\section*{Question: does a pressure tilt average out when the carrier rotates?}

My carrier runs 20 percent slower than the platen, in the same sense of rotation. The wafer radius is 150 mm, the centres of wafer and platen are 200 mm apart, and the polish removes 500 nm at the wafer centre. The pressure under the wafer is tilted, and the heavy side stays fixed in the lab. Each off-centre point of the wafer passes through the heavy side and the light side once per turn, so its mean pressure is the nominal one. Does the tilt then drop out of the removal profile? If not, which direction of tilt matters, and what does it do at the edge?

\section*{Answer}

The tilt does not drop out. Removal follows the mean of pressure times speed, and the two vary together during a turn. The component of the tilt along the line of centres changes the profile, while the component along the sliding direction does not. The five problems below derive this and then put in your numbers.

\textbf{Model and conventions.} The platen turns about $O$ at $\omega_p>0$ and the wafer about its centre $C$ at $\omega_w>0$, both counterclockwise seen from above. Both rates and the distance $e=OC$ are constant. A wafer point has distance $r\le R$ from $C$ and lab angle $\theta$, counted counterclockwise from the outward line of centres, which runs from $O$ through $C$. The unit vector $\hat{\mathbf x}$ lies along that line, $\hat{\mathbf z}$ points up, and $\hat{\mathbf y}=\hat{\mathbf z}\times\hat{\mathbf x}$. The pressure is
\begin{equation}
P=P_0\left[1+g\,\frac{r}{R}\cos(\theta-\psi)\right],\qquad 0\le g\le 1,
\label{eq:P}
\end{equation}
so $\psi$ is the lab direction of the heavy side. The local removal rate obeys Preston's law, $KPV$, with a uniform and constant $K$ and with $V$ the relative speed of pad and wafer. I also use
\begin{equation}
s=1-\frac{\omega_w}{\omega_p},\qquad x=\frac{s\,r}{e},\qquad |x|<1 .
\label{eq:x}
\end{equation}

\subsection*{Problem 1: the sliding speed}

Find the relative speed of pad and wafer at $(r,\theta)$, and the sliding direction at the wafer centre.

\textbf{Solution.} Let $\mathbf r$ be the vector from $C$ to the point. The pad there moves at $\omega_p\hat{\mathbf z}\times(e\hat{\mathbf x}+\mathbf r)$ and the wafer at $\omega_w\hat{\mathbf z}\times\mathbf r$. The pad velocity relative to the wafer is the difference,
\begin{equation}
\mathbf v=\omega_p\,\hat{\mathbf z}\times\left(e\hat{\mathbf x}+s\,\mathbf r\right).
\end{equation}
The cross product with $\hat{\mathbf z}$ turns a vector in the plane by a right angle and keeps its length. Since $\hat{\mathbf x}\cdot\mathbf r=r\cos\theta$,
\begin{equation}
V=\omega_p e\,f(\theta),\qquad f(\theta)=\sqrt{1+2x\cos\theta+x^2}.
\label{eq:f}
\end{equation}
At the centre $\mathbf r=0$, so $\mathbf v=\omega_p e\,\hat{\mathbf y}$. The pad slides there along $\theta=\pi/2$, at right angles to the line of centres.

For $x>0$, which means a carrier slower than the platen, $f$ is largest at $\theta=0$, on the side away from the platen axis. For equal rotation rates $x=0$ and $f=1$ everywhere.

\subsection*{Problem 2: two averages of the speed}

Write $\langle\cdot\rangle$ for the mean over $\theta$ from $0$ to $2\pi$. Find $\langle f\rangle$ through order $x^4$, $\langle f\cos\theta\rangle$ through order $x^3$, and $\langle f\sin\theta\rangle$.

\textbf{Solution.} The radicand is the squared modulus of $1+xe^{i\theta}$, so
\begin{equation}
f=\left(1+xe^{i\theta}\right)^{1/2}\left(1+xe^{-i\theta}\right)^{1/2}.
\end{equation}
For $|x|<1$ both factors have convergent binomial series with the coefficients
\begin{equation}
c_0=1,\qquad c_1=\tfrac12,\qquad c_2=-\tfrac18,\ \ldots
\end{equation}
and therefore
\begin{equation}
f=\sum_{m,n\ge0}c_mc_n\,x^{m+n}e^{i(m-n)\theta}.
\end{equation}
The plain mean keeps the terms with $m=n$:
\begin{equation}
\langle f\rangle=\sum_{n\ge0}c_n^2x^{2n}=1+\frac{x^2}{4}+\frac{x^4}{64}+O(x^6).
\label{eq:A0}
\end{equation}
With the weight $\cos\theta=(e^{i\theta}+e^{-i\theta})/2$, the terms with $m-n=\pm1$ survive. Each carries a factor $1/2$, and the two sets are equal, so
\begin{equation}
\langle f\cos\theta\rangle=\sum_{n\ge0}c_nc_{n+1}x^{2n+1}=\frac{x}{2}-\frac{x^3}{16}+O(x^5).
\label{eq:A1}
\end{equation}
Finally, $f$ is even in $\theta$ and $\sin\theta$ is odd, so
\begin{equation}
\langle f\sin\theta\rangle=0
\label{eq:B1}
\end{equation}
for every $x$, without any expansion.

\subsection*{Problem 3: removal with a tilted pressure}

Find the removal at radius $r$ relative to the centre, averaged over whole turns of the carrier.

\textbf{Solution.} A point fixed on the wafer has $\theta(t)=\theta_0+\omega_wt$. It sweeps the lab angle at a constant rate, so its time average over a whole turn is the mean over $\theta$, whatever $\theta_0$ is. At the centre the pressure is $P_0$ and the speed is $\omega_pe$, which gives the rate $KP_0\omega_pe$. The relative removal is thus
\begin{equation}
M(r)=\left\langle f(\theta)\left[1+g\,\frac{r}{R}\cos(\theta-\psi)\right]\right\rangle .
\label{eq:M}
\end{equation}
Insert $\cos(\theta-\psi)=\cos\psi\cos\theta+\sin\psi\sin\theta$. By \eqref{eq:B1} the sine part vanishes, and
\begin{equation}
M(r)=\langle f\rangle+g\,\frac{r}{R}\cos\psi\,\langle f\cos\theta\rangle .
\label{eq:Mexact}
\end{equation}
With \eqref{eq:A0} and \eqref{eq:A1}, through second order in $x$ at fixed $g$,
\begin{equation}
\boxed{\,M(r)=1+\frac{x^2}{4}+\frac{g\,r\,x}{2R}\cos\psi\,}
\label{eq:result}
\end{equation}

The term $x^2/4$ comes from the speed alone. The last term is the coupling you asked about. The mean of the bracket in \eqref{eq:M} is 1, so a product of mean pressure and mean speed would give $\langle f\rangle$ and miss the coupling. For $x>0$ and $\psi=0$, a wafer point is pressed harder in the half turn in which the pad slides past it faster, and this raises the removal. With the heavy side at $\psi=\pi$ the same term lowers it.

A tilt along the sliding direction has $\psi=\pm\pi/2$ and $\cos\psi=0$. Equation \eqref{eq:Mexact} then reduces to $M=\langle f\rangle$, so such a tilt has no effect at any order in $x$.

\subsection*{Problem 4: the shape of the profile, and a tilt that flattens it}

Show that both terms in \eqref{eq:result} have the same radial shape. For $s>0$, find the smallest $g$ that cancels them, and the leading deviation that remains.

\textbf{Solution.} Put $x=sr/e$ into \eqref{eq:result}:
\begin{equation}
M(r)-1=\frac{s\,r^2}{4e^2}\left[s+\frac{2ge}{R}\cos\psi\right].
\label{eq:shape}
\end{equation}
Both terms grow as $r^2$. They differ in their dependence on the speed mismatch: the first is quadratic in $s$, the coupling linear. Halving $s$ therefore divides the speed term by four and the coupling by two. If the carrier is faster than the platen, $s<0$ and the coupling changes sign, while the speed term stays positive.

For $s\neq0$ the bracket vanishes when
\begin{equation}
g\cos\psi=-\frac{sR}{2e}.
\label{eq:cancel}
\end{equation}
For $s>0$ the smallest $g$ belongs to $\cos\psi=-1$, so the heavy side faces the platen axis and $g=sR/(2e)$.

To find what remains, note that \eqref{eq:cancel} makes $g(r/R)\cos\psi=-x/2$ at every radius. Equation \eqref{eq:Mexact} becomes
\begin{equation}
M(r)=\langle f\rangle-\frac{x}{2}\langle f\cos\theta\rangle
=1+\left(\frac{1}{64}+\frac{1}{32}\right)x^4+O(x^6)
=1+\frac{3x^4}{64}+O(x^6).
\label{eq:resid}
\end{equation}
The deviation that remains is of fourth order in $x$ and positive.

\subsection*{Problem 5: the carrier that runs 20 percent slower}

Take your dimensions and an assumed tilt amplitude $g=0.1$. Find the change of removal at the wafer edge for a heavy side facing outward, along the sliding direction and toward the platen axis. Then find the tilt that flattens the profile.

\textbf{Solution.} The speed ratio is $\omega_w/\omega_p=0.80$, so $s=0.20$. At the edge, $r=R$ and
\begin{equation}
x_R=\frac{sR}{e}=0.150.
\end{equation}
The two contributions to $M(R)-1$ are
\begin{equation}
\frac{x_R^2}{4}=0.562\,\%,\qquad
\frac{g\,x_R}{2}=0.750\,\%,
\end{equation}
the second still to be multiplied by $\cos\psi$. In this model the coupling amplitude exceeds the speed term, so the direction of the tilt decides the sign of the edge deviation. The table compares \eqref{eq:result} with a numerical integration of \eqref{eq:M}. Its last column multiplies the second by the 500 nm removed at the centre.

\begin{center}
\begin{tabular}{lccc}
Heavy side & \eqref{eq:result}, \% & integral \eqref{eq:M}, \% & edge minus centre, nm \\
\hline
outward, $\psi=0$ & $1.3125$ & $1.3112$ & $6.56$ \\
along sliding, $\psi=\pi/2$ & $0.5625$ & $0.5633$ & $2.81$ \\
toward platen axis, $\psi=\pi$ & $-0.1875$ & $-0.1846$ & $-0.94$ \\
\end{tabular}
\end{center}

With the heavy side outward, the edge polishes faster than the centre, and by more than the speed term alone would give. With the heavy side along the sliding direction, the speed term is all that is left. With the heavy side toward the platen axis, the coupling outweighs the speed term and the edge polishes more slowly than the centre.

How does the edge deviation for each direction of tilt change with the speed mismatch? The plot shows \eqref{eq:result} at $r=R$ against $s$, with $g=0.1$, $R=150$ mm and $e=200$ mm held fixed. The three curves meet at zero for equal rotation rates, the outward and inward tilts exchange roles when $s$ changes sign, and for $s>0$ the inward tilt leaves the edge slower than the centre only up to a mismatch of 26.7 percent.

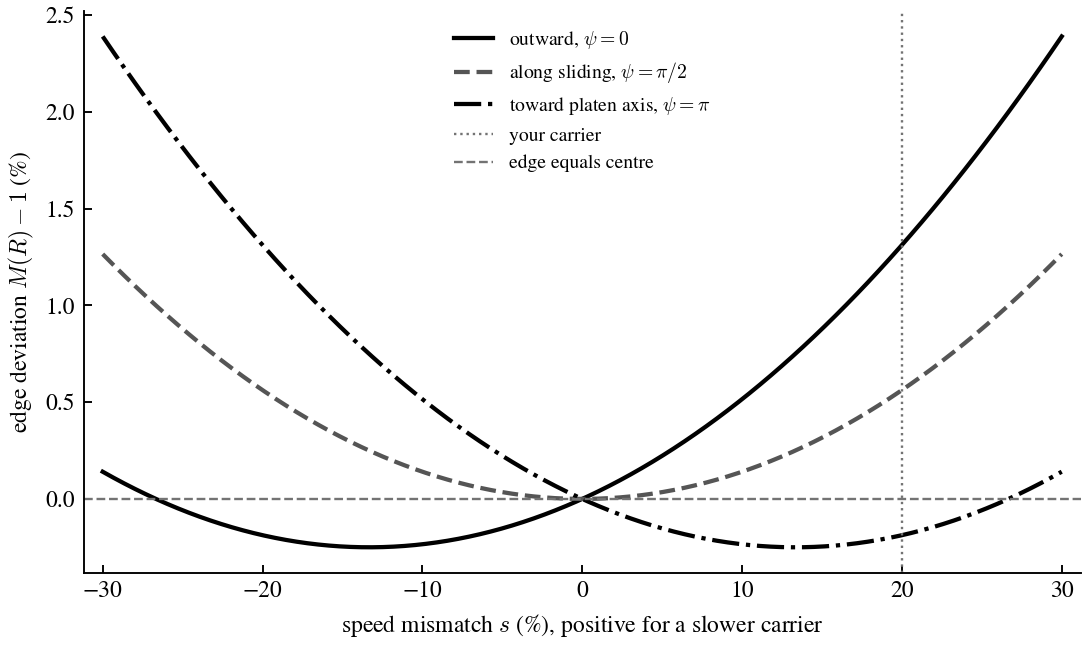

The assumed tilt thus overcorrects in the third case. By \eqref{eq:cancel} the flattening amplitude is
\begin{equation}
g=\frac{sR}{2e}=0.0750,\qquad \psi=\pi .
\end{equation}
The edge then deviates from the centre by $3x_R^4/64$, or 23.7 parts per million; integrating \eqref{eq:M} gives 23.8 parts per million.

So at a 20 percent speed mismatch the rotation of the carrier does not remove the effect of your tilt. Its component along the line of centres enters the edge removal as $(g\,x_R/2)\cos\psi$, and its component along the sliding direction drops out.